Dear colleague,

When the mean number of electrons bound to a nucleus falls through one, the adiabatic exchange-correlation potential drops by a finite amount $\Delta$ at every fixed distance. Before the crossing, $\Delta$ is the height of a step that travels outward. I derive here how the height, width and position of that step scale with the nuclear charge $Z$ and the electron number, and how slowly the number must change for the potential to follow it adiabatically. The numbers are for Be$^{2+}$, with $Z=4$.

## Premises and dimensions

The electrons are nonrelativistic, the nucleus is a fixed point charge, $Z$ is a continuous parameter, and the bound region holds at most two electrons. From $\hbar$, $m_e$ and $e^2/4\pi\varepsilon_0$ one can form one energy, $E_h$ = 27.2 eV, one length, $a_0$ = 0.0529 nm, and one time, $\hbar/E_h$ = 0.0242 fs. All formulas use these units.

The ground-state energies are $E(0)=0$, $E(1)=-Z^2/2$ and $E(2)$, and I take $Z$ large enough for the two-electron singlet to be bound. The ionisation energy and electron affinity of the one-electron ion are

$$I=E(0)-E(1),\qquad A=E(1)-E(2).$$

For $Z=4$, $I$ ionises Be$^{3+}$ and $A$ ionises Be$^{2+}$. The repulsion is positive, so $E(2)>2E(1)$ and $I>A$. The three energies are therefore convex, and the lowest ensemble of mean number $N$ mixes the two adjacent integers. With $n_1=(Z^3/\pi)e^{-2Zr}$ and $n_2$ the one- and two-electron ground-state densities,

$$n=Nn_1\quad(0<N\le1),\qquad n=(1-\omega)n_1+\omega n_2\quad(N=1+\omega,\ 0<\omega\le1).\tag{1}$$

My premise about ionisation is that the bound density has this field-free form at each instant, with a prescribed $N(t)$. The Kohn–Sham system is spin-restricted: one spatial orbital carries the occupation $N$. Its potential is $v_s=-Z/r+v_{Hxc}$, where the sum $v_{Hxc}$ of the Hartree and exchange-correlation potentials vanishes as $r\to\infty$ at each fixed $N$. "Adiabatic" means the ground-state ensemble potential of the instantaneous density.

The substitution $x=Zr$ turns the two-electron Hamiltonian into

$$\frac{H}{Z^2}=\sum_{i=1}^{2}\left(-\frac12\nabla_i^2-\frac1{x_i}\right)+\frac1Z\,\frac1{x_{12}}.\tag{2}$$

Hence $v_{Hxc}/Z^2$ is a function of three pure numbers, $Zr$, $N$ and $1/Z$. A rate of change $\nu$ of the electron number adds a fourth, $\nu/Z^2$. Dimensions alone thus suggest a length $1/Z$ and a time $1/Z^2$. At large $Z$ the step turns out to have a longer scale of each kind.

## The jump and its shape in space

The density (1) is continuous at the integer, and a density fixes its potential up to a constant. The potentials just above and just below the integer therefore differ by a constant $\Delta_{xc}$, which belongs to the exchange-correlation part because the Hartree potential is continuous.

Let $\varepsilon_H$ be the highest occupied level and $\varepsilon_L$ the level that receives the added charge, both taken just below the integer. By the ionisation-potential theorem the highest occupied level is $-I$ below the integer and $-A$ above it. Thus $\varepsilon_H=-I$ and $\varepsilon_L+\Delta_{xc}=-A$, which gives

$$\Delta_{xc}=I-A-(\varepsilon_L-\varepsilon_H).$$

At $N=1$ the added charge enters the orbital that is already half filled. The Kohn–Sham gap is zero, and the jump is

$$\Delta=I-A=E(0)+E(2)-2E(1).\tag{3}$$

This is the value above the integer minus the value below it, so your ionising system meets it as a drop.

With one orbital, proportional to $\sqrt n$ and of energy $\varepsilon$, the Kohn–Sham equation can be solved for the potential:

$$v_s=\varepsilon+\frac{\nabla^2\sqrt n}{2\sqrt n}=\varepsilon+\frac{\nabla^2n}{4n}-\frac{|\nabla n|^2}{8n^2}.\tag{4}$$

For $N\le1$ this gives $\varepsilon=-I$ and $v_{Hxc}=0$. For $N>1$ I use the asymptotic law of a bound ground-state density,

$$n_2\propto r^{2\beta}e^{-2\kappa r},\qquad \kappa=\sqrt{2A},\qquad \beta=\frac{Z-1}{\kappa}-1.\tag{5}$$

Since $\kappa<Z$, the two-electron term dominates far out for any $\omega>0$, and $\varepsilon=-A$. Define the density ratio, the local odds and the local weight of the two-electron term by

$$\rho=\frac{n_2}{n_1},\qquad y=\frac{\omega\rho}{1-\omega},\qquad p=\frac{y}{1+y}.$$

In (4), $\nabla^2n/n$ is the average of the two members' values with weights $1-p$ and $p$. So is $\nabla n/n$, and the square of that average is the average of the squares minus the variance. With a prime for $d/dr$, the result is

$$v_{Hxc}=(1-p)\,\Delta+p\,w+\frac{p(1-p)}{8}\left[(\ln\rho)'\right]^2.\tag{6}$$

Here $w(r)$ is $v_{Hxc}$ at $N=2$. Inserting (5) into (4) shows that $w\to1/r$ at large $r$.

## The two ends of the interval in electron number

Near $N=2$ one has $1-p\simeq(1-\omega)/\rho$, and (6) becomes

$$v_{Hxc}\simeq w+\frac{1-\omega}{\rho}\left\{\Delta-w+\tfrac18\left[(\ln\rho)'\right]^2\right\}.$$

The correction dies away at large $r$, where $\rho$ grows. Near $N=1$, at fixed $r$, one has $p\simeq\omega\rho$ and

$$v_{Hxc}\simeq\Delta+\omega\rho\left\{w-\Delta+\tfrac18\left[(\ln\rho)'\right]^2\right\}.$$

This confirms (3), but now the correction grows with $r$, and the expansion requires $\omega\rho\ll1$. The limits do not commute: taking $\omega\to0$ first gives $\Delta$, and taking $r\to\infty$ first gives zero. The crossover lies at the radius $R$ where $y=1$, which I call the position of the step.

By (5), $(\ln\rho)'\simeq1/\ell+2\beta/r$ at large $r$, with

$$\ell=\frac1{2(Z-\kappa)}=\frac{Z+\kappa}{4\Delta}.\tag{7}$$

The second form uses $\Delta=(Z^2-\kappa^2)/2$. As $\omega\to0$ the step recedes as $R\simeq\ell\ln(1/\omega)$. At fixed $r-R$ the odds tend to $y=e^{(r-R)/\ell}$ and $w$ tends to zero, so the step acquires a fixed shape of width $\ell$:

$$\frac{v_{Hxc}}{\Delta}\to(1-p)(1+\eta p),\qquad \eta=\frac1{8\ell^2\Delta}=\frac{Z-\kappa}{Z+\kappa}.\tag{8}$$

The corrections, from $w$ and from $2\beta/r$, are of order $1/R$. The derivative of (8) with respect to $p$ is $\eta-1-2\eta p$, which is negative because $0<\eta<1$. The limiting profile therefore falls from $\Delta$ to zero without an overshoot. Its outer flank is $(1+\eta)\Delta/y$, and the Coulomb tail $1/r$ takes over from it at $r-R\simeq\ell\ln[(1+\eta)\Delta R]$.

## Large and small nuclear charge

Perturbation theory in the last term of (2) gives $E(2)=-Z^2+e_1Z+e_2+O(1/Z)$. The term in $Z^2$ cancels in (3). Let angle brackets denote averages over the unperturbed $1s^2$ state. The electrostatic potential of one scaled $1s$ electron is

$$U(x)=\frac{1-(1+x)e^{-2x}}{x},$$

and $e_1=\langle1/x_{12}\rangle=\langle U\rangle=5/8$. Hence

$$\Delta=\tfrac58Z+e_2+O(1/Z).\tag{9}$$

For $e_2$ I use Hylleraas's variational principle. If the trial first-order wavefunction is a real function $F$ times the unperturbed one, then

$$e_2\le\tfrac12\left\langle|\nabla_1F|^2+|\nabla_2F|^2\right\rangle+2\left\langle F\left(\frac1{x_{12}}-\frac58\right)\right\rangle.$$

Take $F=a_1(x_1+x_2)+a_2x_{12}+a_3(x_1-x_2)^2$. The averages are integrals of polynomials against $e^{-2(x_1+x_2)}$, and the right side becomes $a^TMa+2c^Ta$, with

$$M=\begin{pmatrix}1&5/8&0\\5/8&1&5/8\\0&5/8&6\end{pmatrix},\qquad c=-\begin{pmatrix}5/16\\47/128\\3/8\end{pmatrix}.$$

Its minimum, $e_2^*=-c^TM^{-1}c$ = −0.1535, is an upper bound on $e_2$. The leading correction thus lowers the jump. All my numbers belong to the truncation $\Delta=5Z/8+e_2^*$, with $A=I-\Delta$.

For Be$^{2+}$ the first term is 68.0 eV. The correction removes 6.1 percent of it and leaves $\Delta$ = 63.9 eV, beside $I$ = 218 eV and $A$ = 154 eV.

Expanding $\kappa=\sqrt{Z^2-2\Delta}=Z-5/8+O(1/Z)$ in (5), (7) and (8) gives the large-$Z$ forms

$$\ell=\frac45\left[1-\left(\frac5{16}+\frac{8e_2}5\right)\frac1Z+\dots\right],\qquad\eta\simeq\frac5{16Z},\qquad\beta\simeq-\frac3{8Z}.\tag{10}$$

The width tends to a constant while the ion shrinks as $1/Z$. The reason is that $\ell$ is set by the difference of two decay constants, in which the leading term $Z$ cancels. For Be$^{2+}$, $\ell$ = 0.0415 nm, against an orbital radius $a_0/Z$ = 0.0132 nm.

| Ion | $Z$ | $\Delta/E_h$ | $\Delta/I$ | $\ell/a_0$ | $\eta$ |
|---|---|---|---|---|---|
| H$^-$ | 1 | 0.471 | 0.943 | 0.657 | 0.615 |
| Li$^+$ | 3 | 1.72 | 0.383 | 0.778 | 0.120 |
| Be$^{2+}$ | 4 | 2.35 | 0.293 | 0.784 | 0.0866 |
| Si$^{12+}$ | 14 | 8.60 | 0.0877 | 0.796 | 0.0229 |
| Limit | large | $5Z/8$ | $5/(4Z)$ | $4/5$ | $5/(16Z)$ |

The opposite regime is the approach to the binding threshold $A=0$, where the small parameter is $\kappa/Z$:

$$\Delta=I\left(1-\frac{\kappa^2}{Z^2}\right),\qquad\ell=\frac1{2Z}\left(1+\frac\kappa Z+\dots\right),\qquad\eta=1-\frac{2\kappa}Z+\dots$$

The jump saturates at $I$, the width becomes the decay length of $n_1$, and the profile (8) becomes $1-p^2$. Here $\omega\to0$ is taken before $\kappa\to0$, so that $2\beta/R$ stays small against $1/\ell$.

I place the crossover between the two regimes at $\Delta=A=I/2$. The truncated series puts it at $Z=5/4+\sqrt{25/16+4e_2^*}$ = 2.22, and puts the threshold at $Z=5/8+\sqrt{25/64+2e_2^*}$ = 0.91. By this criterion Be$^{2+}$ lies on the large-$Z$ side and H$^-$ on the threshold side.

## The plateau and the position of the step

To locate the step we need $\rho$ itself. Project the first-order Schrödinger equation of (2) onto the $1s$ orbital of one electron, and write the resulting function of the other as $f(x)$ times that orbital. Then $n_2=2n_1[1+2f/Z+O(Z^{-2})]$, where

$$-\frac12\frac{d^2f}{dx^2}+\left(1-\frac1x\right)\frac{df}{dx}=\frac58-U(x),\qquad\langle f\rangle=0.$$

This is also the first-order equation for an orbital in the added potential $w=ZU(Zr)$, which identifies $w$ to leading order. The integrating factor $x^2e^{-2x}$ gives the solution that is regular at the origin and free of exponential growth:

$$f=\frac{5x}8-\frac38\left[\ln x+\gamma_E+E_1(2x)\right]+\frac{3(1-e^{-2x})}{16x}-\frac{e^{-2x}}4-\frac{23}{32}.\tag{11}$$

Here $\gamma_E$ is Euler's constant and $E_1$ the exponential integral.

In the core, meaning fixed $x$ at large $Z$, $\rho\to2$ and $p\to2\omega/(1+\omega)$. The last term of (6) is of order $Z^0$ there, so

$$v_{Hxc}=Z\left[\frac58\,\frac{1-\omega}{1+\omega}+\frac{2\omega}{1+\omega}\,U(x)\right]+O(Z^0).\tag{12}$$

At the nucleus, where $U=1$, the potential passes from $Z$ at $N=2$ to $5Z/8$ just above $N=1$. In the range $1/Z\ll r\ll\ell$ the term in $U$ has decayed and leaves a plateau of height

$$\Delta\,\frac{1-\omega}{1+\omega}=\Delta\,\frac{2-N}{N}.\tag{13}$$

The plateau builds up continuously during the first ionisation and reaches half its final height at $\omega=1/3$.

At large $x$, the linear and logarithmic terms of (11) reproduce the limits $\ell\to4/5$ and $\beta\simeq-3/(8Z)$ of (10), and its constant term fixes the amplitude left open in (5). Matching the two forms, and keeping the $1/Z$ correction of $\ell$, gives

$$\ln\rho\simeq\ln2+\frac2Zf(Zr)+\left(\frac1\ell-\frac54\right)r.\tag{14}$$

This holds through order $1/Z$ both at fixed $x$ and at fixed $r$. Put $L=\ln[(1-\omega)/2\omega]$. For fixed $L>0$ and large $Z$, one iteration of the condition $y(R)=1$ yields

$$R\simeq\ell\left\{L+\frac1Z\left[\frac34\left(\ln(Z\ell L)+\gamma_E\right)+\frac{23}{16}\right]\right\}.\tag{15}$$

At leading order the step leaves the core at $L=0$. This is again $\omega=1/3$, so at $N=4/3$ the two terms $\Delta$ and $w$ of (6) have equal weight in the core.

For Be$^{2+}$ the positions are, in units of $a_0$:

| $\omega$ | Leading term $\ell L$ | Equation (15) | Root of $y=1$ with (14) |
|---|---|---|---|
| $10^{-1}$ | 1.18 | 1.77 | 1.83 |
| $10^{-2}$ | 3.06 | 3.80 | 3.82 |
| $10^{-4}$ | 6.68 | 7.53 | 7.55 |
| $10^{-6}$ | 10.3 | 11.2 | 11.2 |

The last two columns agree within 5 percent. Each further factor of ten in $\omega$ moves a distant step by $\ell\ln10$ = 0.0956 nm.

As $\omega$ falls, a plateau rises to the height $\Delta$, and its edge then travels outward with an almost fixed shape, beyond which the potential joins the Coulomb tail $1/r$. The curves show (6) divided by $\Delta$ for Be$^{2+}$, at $\omega=1$ (that is, $N=2$) and at the four tabulated values of $\omega$. I take $\rho$ from (14) and use the leading-order form $w=ZU(Zr)$, with $Z$ = 4.

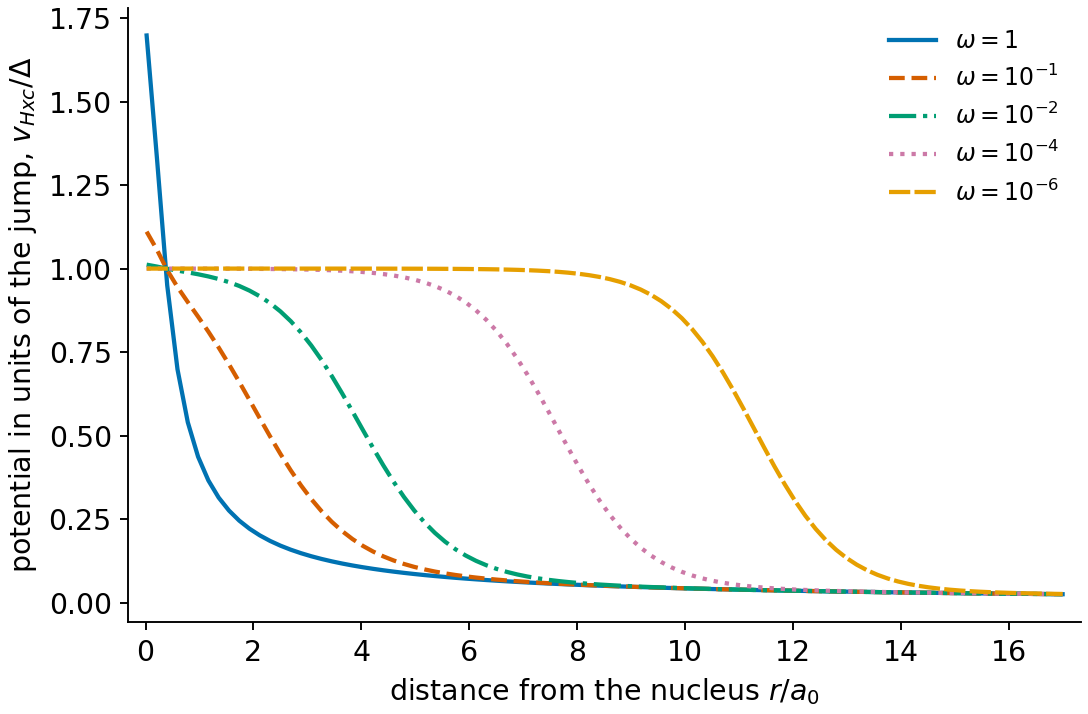

## Two histories of the electron number

First let $\omega=e^{-\Gamma t}$, so that $N$ approaches one without crossing it. At large $Z$ the plateau (13) has the height $\Delta\tanh(\Gamma t/2)$. It starts as $\Delta\Gamma t/2$, passes half height at $\Gamma t=\ln3$, and saturates as $\Delta(1-2e^{-\Gamma t})$. At late times $L\simeq\Gamma t-\ln2$, and the step moves at the constant speed $\ell\Gamma$. For an assumed model rate $\Gamma$ = 1 fs$^{-1}$, half height comes at 1.10 fs, and the speed with the Be$^{2+}$ width is 0.0415 nm/fs.

Next let $N$ cross the integer at time $t_c$ with a constant slope:

$$N=1+\nu\tau,\qquad\tau=t_c-t,\qquad\nu>0.$$

Then $R\simeq\ell\ln(1/2\nu\tau)$ for small positive $\tau$. The step accelerates, with speed $\ell/\tau$, and reaches infinity at the crossing. Inside any fixed sphere, the adiabatic $v_{Hxc}$ tends to the constant $\Delta$ and then drops to zero. A spatially constant change alters the phase of the orbital and exerts no force, so the force associated with the discontinuity acts earlier, while the step passes through the sphere.

## Slow and fast change

To find the correction to the adiabatic potential I add one assumption: the loss removes the same fraction of the density per unit time at every point. The normalised density $\sigma=n/N$ then belongs to an orbital $\sqrt\sigma\,\exp(iS-i\int\varepsilon\,dt)$ that evolves in a real potential. I fix the free function of time by $S=0$ at the nucleus. The real and imaginary parts of the time-dependent Kohn–Sham equation give the addition $v_{dyn}$ to (4) and the flow velocity $S'$:

$$v_{dyn}=-\partial_tS-\tfrac12S'^2,\qquad r^2\sigma S'=\int_r^\infty s^2\,\partial_t\sigma(s,t)\,ds.\tag{16}$$

Take large $Z$, $\omega\ll1$ and radii where $\rho\gg1$, and write $g=\dot\omega/\omega$. There $\sigma\simeq n_1(1+y)$ and $\partial_t\ln\sigma\simeq gp$. The factor $n_1$ confines the integral in (16) to a layer of thickness $1/2Z$, so $S'\simeq gp/2Z$. Since $p=\ell\,[\ln(1+y)]'$ and $\ell/2Z\simeq1/4\Delta$,

$$S\simeq\frac{g}{4\Delta}\ln(1+y),\qquad v_{dyn}\simeq-\frac{\dot g\,\ln(1+y)+g^2p}{4\Delta}.\tag{17}$$

The omitted term $S'^2/2=g^2p^2/8Z^2$ is of higher order in $1/Z$. The correction depends on $\dot N$ and $\ddot N$, which the instantaneous density does not determine.

For the exponential history $g=-\Gamma$ and $v_{dyn}=-\Gamma^2p/4\Delta$. The outside of the step is lowered, and its height becomes

$$\Delta\left[1+\left(\frac{\Gamma}{2\Delta}\right)^2\right].$$

The slow regime, with height $\Delta$, crosses over at $\Gamma=2\Delta$ to a fast regime with height $\Gamma^2/4\Delta$. From here on I insert the Be$^{2+}$ values of $\Delta$ and $\rho$ into these large-$Z$ formulas. The crossover rate is then 194 fs$^{-1}$, and the relative correction at the assumed $\Gamma$ is 2.7 × 10⁻⁵.

For the linear crossing $g=-1/\tau$ and $\dot g=-1/\tau^2$, so

$$\frac{v_{dyn}}{\Delta}=\left(\frac{\tau_*}{\tau}\right)^2\left[\ln(1+y)-p\right],\qquad\tau_*=\frac1{2\Delta}.\tag{18}$$

At the centre of the step the bracket is $\ln2-1/2$. However small $\nu$ is, the step ceases to be adiabatic when the time left before the crossing falls to the order of $\tau_*$, which is 0.00515 fs for Be$^{2+}$. The rate decides how far the step has travelled by then. Its radius $R_*$ at $\tau=\tau_*$ obeys

$$\rho(R_*)=\frac{2\Delta}{\nu},\qquad R_*\simeq\ell\ln\frac\Delta\nu.\tag{19}$$

Suppose now that you observe a sphere of radius $b$, with $\rho(b)\gg1$. The bracket in (18) equals $\int_0^y y_1(1+y_1)^{-2}\,dy_1$, which is at most $y^2/2$. Within the sphere $y\le\nu\tau\rho(b)$, so before the crossing

$$\frac{v_{dyn}}\Delta\le\frac12\left(\frac\nu{\nu_b}\right)^2,\qquad\nu_b=\frac{2\Delta}{\rho(b)}\simeq\Delta\,e^{-b/\ell}.\tag{20}$$

The bound is reached at $r=b$ as $\tau\to0$. At the crossing itself the flow stops, because $\sigma=n_1$ for $N\le1$. The phase $S\to-\nu\rho/4\Delta$ left by (17) is then removed by an impulsive potential $-(\nu\rho/4\Delta)\,\delta(t-t_c)$. At $r=b$ this shifts the phase by $\nu/2\nu_b$. Both departures from the adiabatic potential are small when $\nu\ll\nu_b$, and the crossover $\nu=\nu_b$ is the condition $R_*=b$.

For an assumed radius of 5 $a_0$, equation (14) gives $\rho(b)$ = 421 and $\nu_b$ = 0.461 fs$^{-1}$. Two assumed rates give the following model values, with $R_*$ solved from (14) and the first relation in (19):

| $\nu$ in fs$^{-1}$ | $R_*/a_0$ | Largest $v_{dyn}/\Delta$ before the crossing | Phase shift at $b$ in radians |
|---|---|---|---|
| 0.01 | 8.08 | 2.35 × 10⁻⁴ | 0.0108 |
| 1 | 4.37 | 2.35 | 1.08 |

At the slower rate the step leaves the sphere while it is still adiabatic. At the faster rate the dynamical term exceeds $\Delta$ at the edge of the sphere before the integer is reached.

The time that governs the crossing is thus $1/2\Delta$, proportional to $1/Z$, and at large $Z$ it exceeds the orbital time $1/I$ by the factor $2Z/5$. By (20), in the limit of large $Z$ the rate you can allow grows linearly with $Z$ at a fixed radius of observation, and falls by a factor $e$ for each width $\ell\simeq4a_0/5$ that you add to that radius.